# Collector charging time at the Kirk limit

## 1. Premises and conventions

An npn transistor has an n-type collector layer of thickness $W$ between the base and a subcollector. The coordinate $x$ runs from the base edge ($x=0$) to the subcollector edge ($x=W$).

1. The problem is one-dimensional. Junction and current flow share the area $A$.
2. Base and subcollector act as conducting plates, so the whole junction voltage drops across the collector layer.
3. The layer has a uniform donor density $N$, fully ionised, and permittivity $\varepsilon$.
4. Electrons cross the layer towards $+x$ with one velocity $v$, independent of field and position. Diffusion, holes in the layer and carrier generation are left out.
5. The electric field follows from Poisson's equation at each instant.

Signs and symbols:

- $q>0$ is the elementary charge.
- $J\ge 0$ is the magnitude of the electron current density. The conventional current flows towards $-x$, from collector to base.
- $F$ is the field component towards $-x$, so $E_x=-F$. Positive $F$ drives electrons towards the subcollector.
- $U$ is the instantaneous total junction voltage: reverse collector–base bias plus built-in potential.
- $V>0$ is the lowest value of $U$ during the switching event, and $\Delta V>0$ is the change of $U$. The event therefore covers $V\le U\le V+\Delta V$.

Two design conditions are imposed at the voltage $V$:

- **Doping:** at $J=0$ the layer is just fully depleted.
- **Current:** the transistor carries the Kirk-limit current density $J_K$, at which the field at the base edge has fallen to zero.

The aim is the time in which this current changes the junction voltage by $\Delta V$.

## 2. Field at given voltage and current

A current density $J$ carried at velocity $v$ requires the electron density $J/(qv)$. The net charge density is therefore uniform:

$$\rho=qN-\frac{J}{v}.$$

Poisson's equation $dE_x/dx=\rho/\varepsilon$ with $E_x=-F$ gives

$$\frac{dF}{dx}=-\frac{\rho}{\varepsilon},\qquad F(x)=F(0)-\frac{\rho x}{\varepsilon}.$$

The potential rises towards the subcollector at the rate $F$, so

$$U=\int_0^W F\,dx=F(0)W-\frac{\rho W^2}{2\varepsilon}.$$

Solving for $F(0)$ and inserting it in the profile:

$$F(x)=\frac{U}{W}+\frac{\rho}{\varepsilon}\left(\frac W2-x\right).\tag{1}$$

The voltage sets the mean field $U/W$. The charge tilts the profile about the middle of the layer.

Equation (1) describes a depleted layer with electrons drifting towards $+x$. It is used where $F\ge0$ throughout the layer. Because $F$ is linear in $x$, it suffices to check both edges.

## 3. Doping for full depletion at zero current

At $J=0$ the charge density is $\rho=qN$, and the field is smallest at $x=W$. The layer is just fully depleted when the field there is zero at $U=V$:

$$0=\frac VW-\frac{qNW}{2\varepsilon}.$$

Hence the doping is

$$N_0=\frac{2\varepsilon V}{qW^2}.\tag{2}$$

The field is then a triangle with its peak, twice the mean field $V/W$, at the base edge. Its area, half the peak times the thickness, is $V$, as required.

## 4. Current density at the Kirk limit

Raising $J$ at fixed $U=V$ lowers $\rho$ and with it the field at the base edge. From (1),

$$F(0)=\frac VW+\frac{W}{2\varepsilon}\left(qN-\frac Jv\right).$$

A larger $J$ than the one that makes this zero would give $F(0)<0$. Electrons entering from the base would then be driven back, contrary to premise 4. The limit of the depleted solution is thus $F(0)=0$, or

$$J_K=v\left(qN+\frac{2\varepsilon V}{W^2}\right).\tag{3}$$

With $N=N_0$ both terms in the bracket are equal, and

$$\boxed{J_K=\frac{4\varepsilon vV}{W^2}=2qN_0v.}\tag{4}$$

At this limit the electron density is $J_K/(qv)=2N_0$. The net charge density is $qN_0-2qN_0=-qN_0$, the negative of its zero-current value. The field triangle is reversed: zero at the base edge and twice $V/W$ at the subcollector edge.

## 5. The layer stays depleted over the whole swing

The capacitance is constant during the event if (1) remains valid throughout. Write $J=jJ_K$ with $0\le j\le1$. Equations (2) and (4) give

$$\rho=qN_0(1-2j)=\frac{2\varepsilon V}{W^2}(1-2j).$$

The edge fields are then

$$F(0)=\frac{U+(1-2j)V}{W},\qquad F(W)=\frac{U-(1-2j)V}{W}.\tag{5}$$

Since $|1-2j|\le1$ and $U\ge V$, neither edge field is negative. The layer is depleted for every current from zero to $J_K$ and every voltage from $V$ to $V+\Delta V$.

This fixes the meaning of $V$ in the design. If $U$ fell below $V$ while $J=J_K$, the first of equations (5) would give $F(0)=(U-V)/W<0$. The voltage used for $J_K$ must therefore be the lowest one of the swing.

## 6. Junction capacitance and terminal current

The base edge carries a negative sheet charge of magnitude $\varepsilon F(0)$ per area. At fixed $J$, equation (1) gives the capacitance

$$C_{jc}=A\,\frac{\partial\,[\varepsilon F(0)]}{\partial U}=\frac{\varepsilon A}{W}.\tag{6}$$

It depends on neither $U$ nor $J$ in the range of Section 5.

Let the current density $J$ be established throughout the layer and then held constant. The electron density $J/(qv)$ is constant in space and time, so the continuity equation is satisfied even while $U$ changes. From (1),

$$\frac{\partial F}{\partial t}=\frac1W\frac{dU}{dt}$$

at every $x$. The total current density towards $-x$ is the sum of the conduction and displacement parts. The current entering the collector terminal is therefore

$$I_{\rm in}=A\left(J+\varepsilon\frac{\partial F}{\partial t}\right)=I_C+C_{jc}\frac{dU}{dt},\qquad I_C=JA.\tag{7}$$

The same value results at each $x$, as conservation of total current requires.

## 7. Slewing time

Hold the base potential fixed and let no external current enter the collector node. Then $I_{\rm in}=0$, and (7) becomes

$$\frac{dU}{dt}=-\frac{I_C}{C_{jc}}.$$

The collector current discharges the junction capacitance, and $U$ falls from $V+\Delta V$ to $V$. Both $I_C$ and $C_{jc}$ are constant, so the time is

$$t=\int_V^{V+\Delta V}\frac{C_{jc}}{I_C}\,dU=\frac{C_{jc}\,\Delta V}{I_C}.$$

At the Kirk limit $I_C=J_KA$. Inserting (4) and (6):

$$t_K=\frac{\varepsilon A}{W}\,\Delta V\,\frac{W^2}{4\varepsilon vVA}.$$

The area and the permittivity cancel, leaving

$$\boxed{t_K=\frac{W}{4v}\,\frac{\Delta V}{V}.}\tag{8}$$

The swing $\Delta V$ need not be small compared with $V$, because the capacitance is constant over the entire range.

The cancellation holds at fixed $W$, $v$, $V$ and $\Delta V$, with the doping adjusted by (2). A larger permittivity raises the capacitance and the current limit by the same factor. A larger area does the same. The doping $N_0$ itself is proportional to $\varepsilon$.

## 8. Consequences

**Lower current.** For $J=jJ_K$ with $0<j\le1$, the capacitance is unchanged and the time is $t_K/j$. Half the limiting current doubles the slewing time.

**Lower doping.** Let $N=nN_0$ with $0\le n\le1$. At zero current and $U\ge V$, the field at the subcollector edge is $(U-nV)/W\ge0$, so the layer is still depleted. Equation (3) gives

$$J_K(n)=\frac{2(1+n)\varepsilon vV}{W^2},\qquad t_K(n)=\frac{W}{2(1+n)v}\,\frac{\Delta V}{V}.\tag{9}$$

An undoped layer needs twice the time of a layer doped to $N_0$. For $n>1$ the field $(V-nV)/W$ at zero current and $U=V$ would be negative, which breaks the depletion condition. Among layers that meet this condition, $n=1$ therefore gives the shortest time at the respective Kirk limit.

**Relation to the collector delay.** At fixed $U$, equation (1) gives

$$\frac{\partial\,[\varepsilon F(0)]}{\partial J}=-\frac{W}{2v}.$$

The negative sheet charge at the base edge shrinks as $J$ rises, so the base must receive a positive charge $W/(2v)$ per unit of added current. This charge per current defines the collector delay $\tau_C=W/(2v)$. Equation (8) becomes

$$t_K=\frac{\tau_C}{2}\,\frac{\Delta V}{V}.\tag{10}$$

The slewing time is shorter than the collector delay when $\Delta V/2<V$. It does not include the time needed to establish the current.

**Unequal areas.** Let the current flow through an area $A_E$, while the collector junction has the larger area $A_J$. Treat the parts with and without current as parallel one-dimensional regions. By Section 5 both are depleted, and each has capacitance $\varepsilon/W$ per area. The total capacitance is $\varepsilon A_J/W$ and the limiting current is $J_KA_E$, so

$$t=\frac{A_J}{A_E}\,t_K.$$

A common scale factor of both areas still cancels; their ratio does not.

**External capacitance.** Let a capacitance $C_L$ connect the collector node to a fixed potential. As $U$ falls, it supplies the current $I_{\rm in}=-C_L\,dU/dt$. Equation (7) then gives

$$t=\frac{(C_{jc}+C_L)\Delta V}{J_KA}=t_K+\frac{C_LW^2}{4\varepsilon vA}\,\frac{\Delta V}{V}.\tag{11}$$

For fixed $C_L$ the added term is inversely proportional to area and permittivity. The independence of these two quantities thus belongs to the charging of $C_{jc}$ alone.

**Thickness at a fixed peak field.** By (5), the largest field that can occur for $0\le j\le1$ and $V\le U\le V+\Delta V$ is

$$F_m=\frac{V+(V+\Delta V)}{W}.\tag{12}$$

It occurs at $U=V+\Delta V$: at the base edge for $j=0$ and at the subcollector edge for $j=1$. If $F_m$ is prescribed, then $V=(F_mW-\Delta V)/2$, which requires $F_mW>\Delta V$. Equation (8) becomes

$$t_K=\frac{\Delta V}{2v\,(F_m-\Delta V/W)}.\tag{13}$$

At fixed $V$ the time grows in proportion to $W$. At fixed $F_m$ and $\Delta V$ it falls as $W$ grows, because the permitted voltage $V$ rises faster than in proportion to $W$.

## 9. Numerical illustration: silicon bipolar logic

A silicon collector layer has $W=$ 300 nm, and the logic swing is $\Delta V=$ 0.5 V. The base potential is held fixed, so the full swing appears across the collector junction. No external capacitance is attached.

The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The model assumes an electron velocity $v=$ 10⁷ cm/s, a lowest total junction voltage $V=$ 1.5 V and a common area $A$ of 2 square micrometres.

| Quantity | Formula | Value |
|---|---|---|
| Doping | $N_0=2\varepsilon V/(qW^2)$ | 2.16 × 10¹⁶ cm⁻³ |
| Kirk-limit current density | $J_K=4\varepsilon vV/W^2$ | 6.91 × 10⁴ A/cm² |
| Collector current | $I_C=J_KA$ | 1.38 mA |
| Junction capacitance | $C_{jc}=\varepsilon A/W$ | 0.691 fF |
| Peak field over the event | $F_m=[V+(V+\Delta V)]/W$ | 1.17 × 10⁵ V/cm |
| Collector delay | $\tau_C=W/(2v)$ | 1.50 ps |

The slewing time from (8) is

$t_K=\dfrac{W}{4v}\dfrac{\Delta V}{V}=$ 0.250 ps.

The quotient $C_{jc}\Delta V/I_C$, formed from the tabulated capacitance and current, gives 0.250 ps. The ratio $t_K/\tau_C$ is 0.167, equal to half of $\Delta V/V$ as (10) requires. These are results of the model with its assumed velocity, voltage and area; the area and the dielectric constant do not affect $t_K$.

Does a thicker collector layer lengthen the slewing time? The plot shows $t_K$ against $W$ for $\Delta V=$ 0.5 V and $v=$ 10⁷ cm/s, with the doping adjusted by (2), once at fixed $V=$ 1.5 V from (8) and once at fixed peak field $F_m=$ 1.17 × 10⁵ V/cm from (13). The time rises with $W$ at fixed $V$ but falls at fixed $F_m$, and the curves cross at $W=$ 300 nm, where both describe the layer of the example.

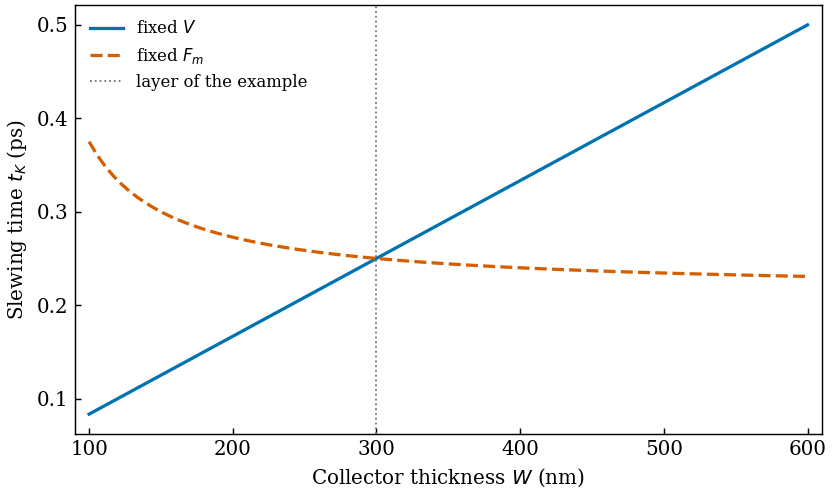

